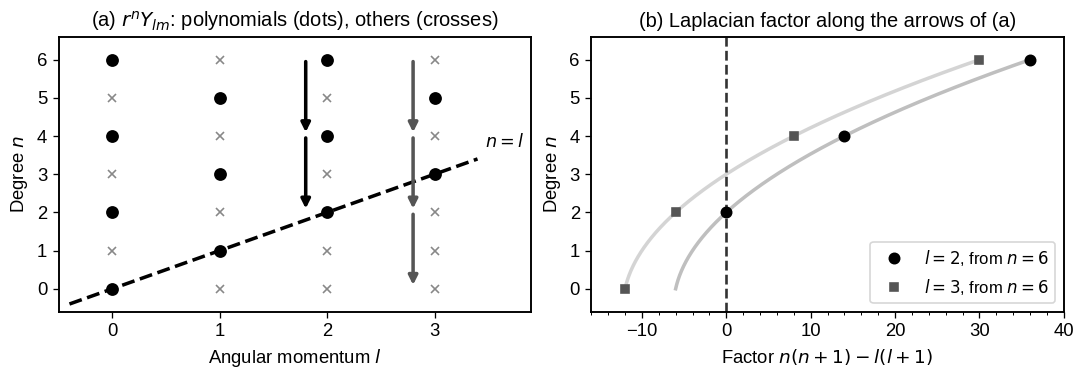

A wave built to be expanded in plane waves must be smooth at the nucleus as a function of $x,y,z$. Each term of its Taylor expansion there is a polynomial. If the wave has the angular shape of one spherical harmonic $Y_{lm}$, these terms have the form $r^nY_{lm}$, with $r$ the distance from the nucleus. Which powers $n$ are allowed?

The Laplacian can decide, because it lowers the degree by two and leaves the angular shape alone:

$$\nabla^2(r^nY_{lm})=[n(n+1)-l(l+1)]\,r^{n-2}Y_{lm}.$$

Applied often enough, it must turn any polynomial into zero. Since the angular shape survives every step, only a vanishing bracket can do this.

Follow the two descents from $n=6$ in panel (a), and read the bracket at each stop in panel (b). The black descent ends on the line $n=l$, where its marker sits exactly on the dashed vertical: the next Laplacian gives zero. The curve through the grey squares also crosses that vertical, but at $n=3$, which steps of two from $n=6$ jump over. Multiply the values at the four grey squares and you get $17\,280$. Four Laplacians therefore turn $r^6Y_{3m}$ into $17\,280\,r^{-2}Y_{3m}$, whereas a polynomial of degree six would already have vanished. So $r^6Y_{3m}$ is no polynomial, even though $r^6$ by itself is one.

A descent can thus end in zero only if it starts on or above the line $n=l$, with $n-l$ even. Every such start does give a polynomial: $r^lY_{lm}$ is one, and each further factor $r^2=x^2+y^2+z^2$ keeps it one. These are the dots in panel (a). Read upwards, a column lists the powers open to a smooth wave of that $l$:

$$r^l\,(c_0+c_1r^2+c_2r^4+\dots),$$

with constants $c_k$. In the columns for $l=1$ and $l=3$ every allowed power of $r$ is odd. What has to be even is $n-l$, the height above the line.